A moving wall's profile is also a time record. If the wall travels without changing shape, a fixed point in the material sees the whole profile sweep past, so a width divided by a speed gives the time that point takes to reverse. Neither panel plots this time, but together they contain it.

The curves come from an exact moving-wall solution of a Landau-type model of a ferroelectric, with overdamped polarization and parameters loosely typical of hafnia films. The coefficient $g$ sets the energy cost of polarization gradients, and only $g$ differs between the walls.

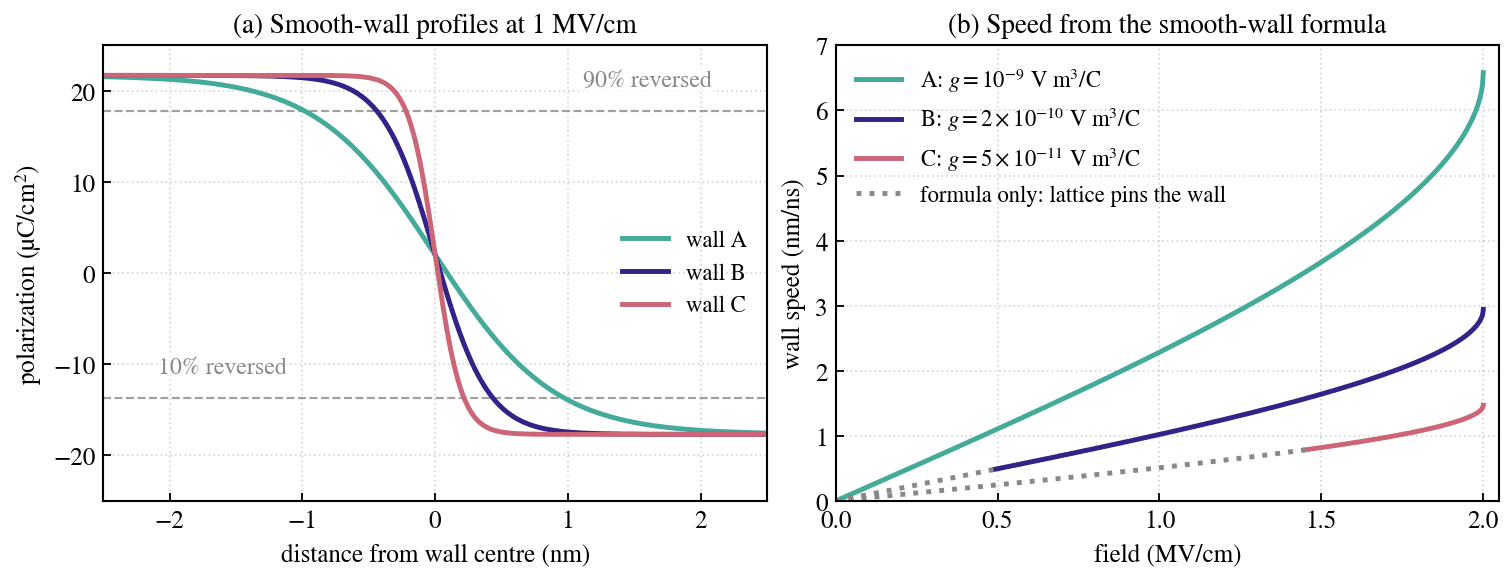

**1. Read a width.** In (a), follow the teal curve between the two dashed lines. The horizontal distance between its crossings is about 2.0 nm.

**2. Read the speed at the same field.** The profiles belong to 1 MV/cm, so enter (b) there. Teal gives about 2.3 nm/ns.

**3. Divide.** The 10–90% reversal time is $2.0/2.3 \approx 0.9$ ns.

**4. Repeat for the dark blue wall.** Compare your result with step 3 before reading on.

Within reading error, the two times agree. Width and speed both scale as $\sqrt g$: measure distance in units of $\sqrt g$, and $g$ drops out of the equation of motion. The gradient energy sets how far the wall reaches, while the drag and the local energy landscape set how fast each point reverses. A smooth wall 3 nm wide between the dashed lines, with all else equal, should therefore move at $2.3 \times 3/2.0 \approx 3.5$ nm/ns.

**5. Check the line style before trusting the ratio.** For wall C the same division gives the same time again, but at 1 MV/cm its speed curve is dotted. In a model with discrete cells 0.5 nm apart and no thermal noise, this wall stands still, and no reversal front passes. Solid means only that the wall moves: where the salmon line begins, it creeps far slower than plotted, so the ratio still fails.

The drag is an assumed value, and the time scales in proportion to it. The ratio describes one point as a wall passes, not the switching of a whole capacitor.